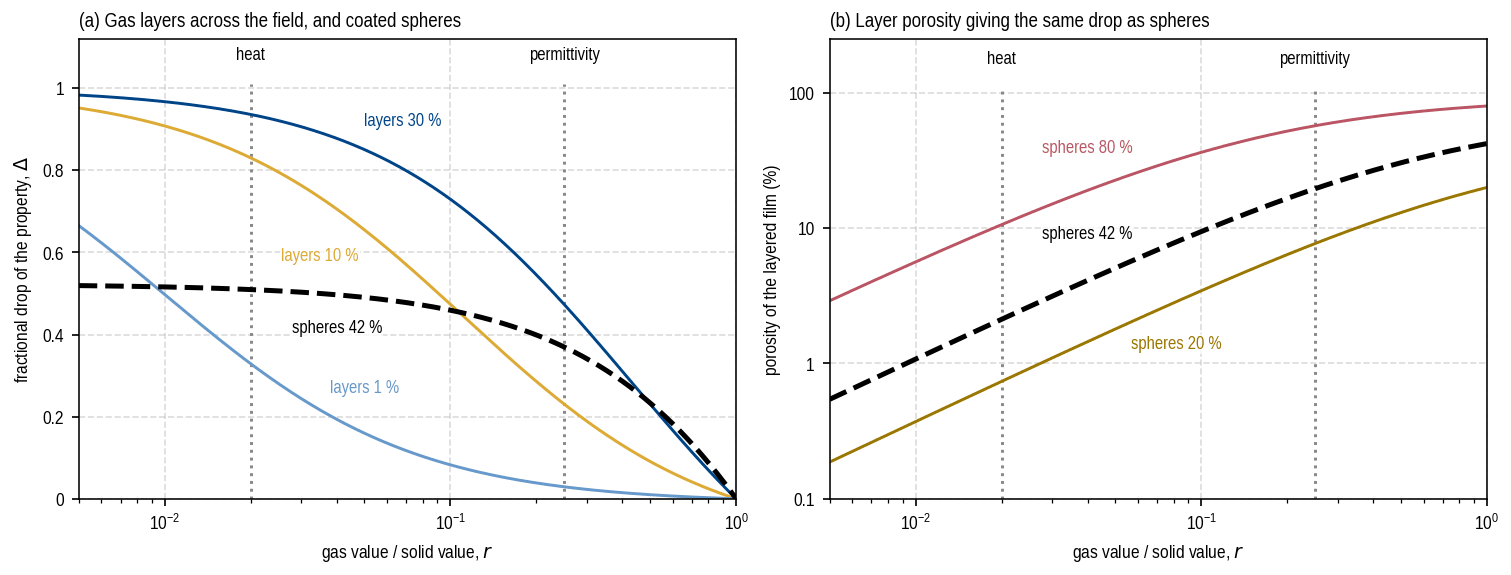

**Figure 1. Gas layers and gas-filled spheres compared.** (a) Fractional drop $\Delta$ of thermal conductivity or permittivity, relative to the dense solid, against the gas-to-solid ratio $r$ of that property. Solid curves: flat gas layers lying across the field. Dashed curve: spherical pores, each in its own solid shell, packed in many sizes to fill space. Percentages are porosities. (b) Porosity at which a layered film shows the same drop as a film with 20, 42 or 80 % spheres. Dotted lines mark the model ratios, $r=0.02$ for heat and $r=0.25$ for permittivity; they represent no particular material. Both panels are calculated from closed formulas that assume bulk-like conduction in each phase and no thermal resistance at pore walls.

The better pore shape depends on which property should fall and which should be preserved. At equal porosity, layers lower both properties more than spheres do, but a layered film can be made with less gas. In Fig. 1a, the film with 10 % layers (yellow) and the film with 42 % spheres (dashed) change order between the two dotted lines: the layers cause the larger drop in thermal conductivity, the spheres the larger drop in permittivity. Porosity alone cannot cause this reversal. Within one shape, more gas means a larger drop at every $r$ below 1, so the three layer curves never cross there. The left ends of the curves show what shape does. Heat crossing a layered film must pass through every gas layer, so a poorly conducting gas throttles the whole flow. Around spheres the solid remains connected, and the dashed curve levels off: once the gas carries little heat, making it carry still less hardly matters.

Matching the films in one property shows what each shape costs in the other. For an insulating layer between wires, a low permittivity is wanted while heat should still escape. On the permittivity line of Fig. 1b, the dashed curve shows that about 20 % layers match 42 % spheres. A layered film of porosity $q$ keeps a fraction $1/(1-q+q/r)$ of the solid's value. For heat, this gives $1/(0.8+0.2/0.02)\approx0.09$, whereas the spheres keep about 0.49, as the dashed curve in Fig. 1a shows. At equal permittivity, the film with spheres therefore conducts heat about five times better. For a thermal barrier whose permittivity should stay close to that of the solid, the choice reverses. The layer porosity is now read where the dashed curve in Fig. 1b meets the heat line. Inserted into the same expression with $r=0.25$, it gives a permittivity loss of only about 6 %, against 37 % for the spheres, at the same thermal conductivity. Spheres are thus the better choice for the wiring insulator and layers for the thermal barrier, provided that heat and electric field both run across the layers.